## Appendix: Ge fraction from competing adsorption on a two-site cell

### General statement

Silane and germane strike a growing film from ideal gases at a common temperature $T$. Each adsorbed molecule leaves its one Si or Ge atom in the film, and no such atom desorbs. Let $p_i$ be the partial pressures, $M_i$ the molecular masses and $S_i$ the sticking probabilities on the hydrogen-free surface, taken as constants; the label $i$ is Si for silane and Ge for germane. The Maxwell distribution gives the impingement rate per area

$$J_i=\frac{p_i}{k_BT}\int_0^\infty v\sqrt{\frac{M_i}{2\pi k_BT}}\,e^{-M_iv^2/2k_BT}\,dv=\frac{p_i}{\sqrt{2\pi M_ik_BT}} .$$

A molecule can stick only if the $n_i$ sites it needs at its landing point are free of hydrogen, and then does so with probability $S_i$. With $Q_i$ the probability that these sites are free, the adsorption rate per area is $S_iJ_iQ_i$. The Ge fraction $x$ of the deposited atoms therefore obeys

$$\frac{x}{1-x}=K\,\frac{Q_{\rm Ge}}{Q_{\rm Si}},\qquad K=\frac{S_{\rm Ge}\,p_{\rm Ge}}{S_{\rm Si}\,p_{\rm Si}}\sqrt{\frac{M_{\rm Si}}{M_{\rm Ge}}} .$$

If every site is blocked independently with probability $\theta<1$, then $Q_i=(1-\theta)^{n_i}$ and

$$\frac{x}{1-x}=K\,(1-\theta)^{\,n_{\rm Ge}-n_{\rm Si}} .$$

For $0<\theta<1$ the last factor equals 1 if and only if $n_{\rm Ge}=n_{\rm Si}$.

### The two-site cell

The smallest cell that can hold two different site orders has two sites. The model assumes $n_{\rm Ge}=1$ and $n_{\rm Si}=2$:

- Germane lands on either site with probability 1/2 and needs that site free.
- Silane needs both sites free.
- After adsorption the hydrogen of the molecule leaves at once, and the new atom presents a free site in place of the one it covered. Deposition thus leaves the blocking pattern unchanged.

Hydrogen from a separate source blocks each free site at rate $a$ and leaves each blocked site at rate $b$, independently of the other site. Let F denote free and B blocked. The stationary probabilities satisfy

$$\begin{aligned}
0&=-2a\,P_{\rm FF}+b\,(P_{\rm FB}+P_{\rm BF}),\\
0&=a\,P_{\rm FF}-(a+b)\,P_{\rm FB}+b\,P_{\rm BB},\\
0&=a\,P_{\rm FF}-(a+b)\,P_{\rm BF}+b\,P_{\rm BB},\\
0&=a\,(P_{\rm FB}+P_{\rm BF})-2b\,P_{\rm BB}.
\end{aligned}$$

Because positive rates connect all four states, the normalised solution is unique. With $\theta=a/(a+b)$ it is

$$P_{\rm FF}=(1-\theta)^2,\qquad P_{\rm FB}=P_{\rm BF}=\theta(1-\theta),\qquad P_{\rm BB}=\theta^2 .$$

The two sticking conditions then have the probabilities

$$Q_{\rm Ge}=P_{\rm FF}+\tfrac12(P_{\rm FB}+P_{\rm BF})=1-\theta,\qquad Q_{\rm Si}=P_{\rm FF}=(1-\theta)^2,$$

so that

$$\frac{x}{1-x}=\frac{K}{1-\theta},\qquad x=\frac{K}{K+1-\theta}.$$

This is the general statement with $n_{\rm Ge}-n_{\rm Si}=-1$, for every $\theta$ from 0 up to, but not including, 1.

### Numbers for a dilute germane feed

The target is $x=$ 2 % at a silane pressure of 10 Pa. The masses are 32.12 amu for silane and 76.66 amu for germane. The assumed parameters are $S_{\rm Si}=$ 0.001, $S_{\rm Ge}=$ 0.003 and $a/b=$ 1.5, which gives $\theta=$ 0.600. Solving the cell result for the germane pressure,

$$p_{\rm Ge}=p_{\rm Si}\,\frac{S_{\rm Si}}{S_{\rm Ge}}\sqrt{\frac{M_{\rm Ge}}{M_{\rm Si}}}\,(1-\theta)\,\frac{x}{1-x},$$

yields 0.0420 Pa, a feed ratio $p_{\rm Ge}/p_{\rm Si}$ of 0.00420.

On a hydrogen-free surface the same feed would give $x=K/(1+K)=$ 0.810 %. Blocking enriches the model film in Ge because it suppresses the two-site adsorption of silane more strongly than the one-site adsorption of germane.

Differentiating the general statement at fixed $K$ gives

$$\frac{dx}{d\theta}=(n_{\rm Si}-n_{\rm Ge})\,\frac{x(1-x)}{1-\theta}.$$

At the target composition this slope is 0.0490. To first order, a rise of $\theta$ by one hundredth raises $x$ by 0.0490 percentage points.

### The role of independent sites

Now let hydrogen enter and leave the two sites only as a pair, with the same rates $a$ and $b$, starting from a free cell. The states FB and BF are never reached, and

$$P_{\rm FF}=1-\theta,\qquad P_{\rm BB}=\theta .$$

Each site is still blocked with probability $\theta$, but now $Q_{\rm Ge}=Q_{\rm Si}=1-\theta$. Hence $x/(1-x)=K$: blocking cancels although the orders differ. The probability of two free sites exceeds its independent value by the covariance $\theta(1-\theta)$.

The step from $x/(1-x)=K/(1-\theta)$ for independent sites to $x/(1-x)=K$ for paired sites is plotted as the Ge fraction against $\theta$, with the feed ratio $p_{\rm Ge}/p_{\rm Si}$ held at 0.00420 and the sticking probabilities at $S_{\rm Si}=$ 0.001 and $S_{\rm Ge}=$ 0.003. Both curves start at 0.810 % on the hydrogen-free surface. With independent sites $x$ climbs ever more steeply and passes 2 % at $\theta=$ 0.600, while with paired sites it stays constant.

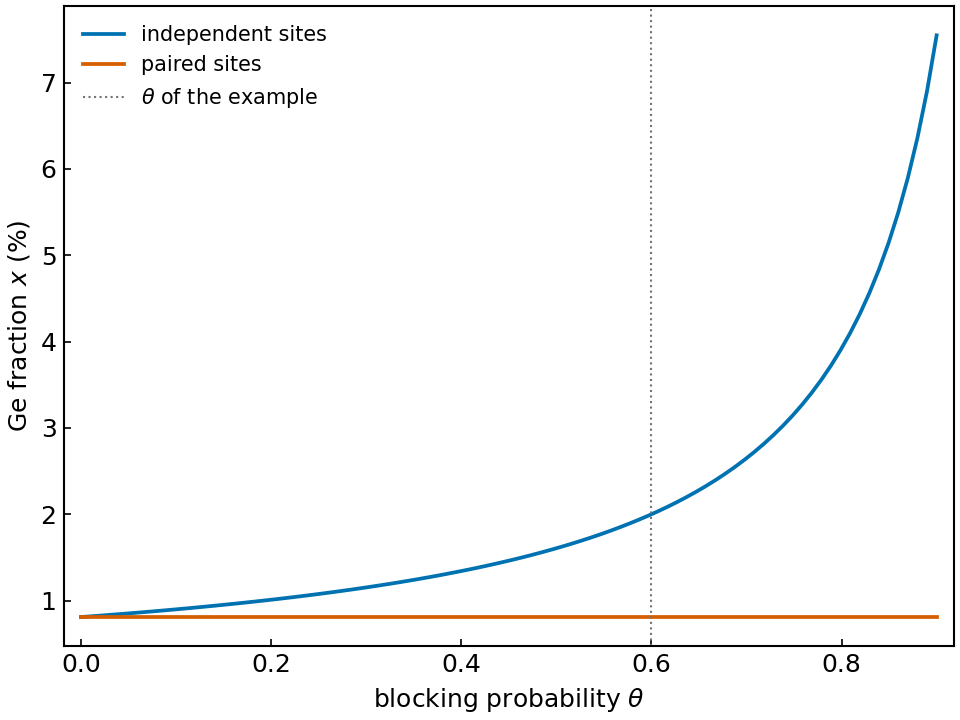

| Quantity | Independent sites | Paired sites |
|---|---:|---:|
| Both sites free | 0.160 | 0.400 |
| One site free | 0.480 | 0 |
| Both sites blocked | 0.360 | 0.600 |
| Ge fraction at the same feed (%) | 2 | 0.810 |

The coverage $\theta$ alone therefore fixes the blocking factor when the sites are independent. For unequal orders with correlated sites, the ratio $Q_{\rm Ge}/Q_{\rm Si}$ takes the place of the power of $1-\theta$. If both molecules need the same set of sites at each landing point, $Q_{\rm Ge}=Q_{\rm Si}$ and blocking cancels for any correlation, provided that this common probability is nonzero.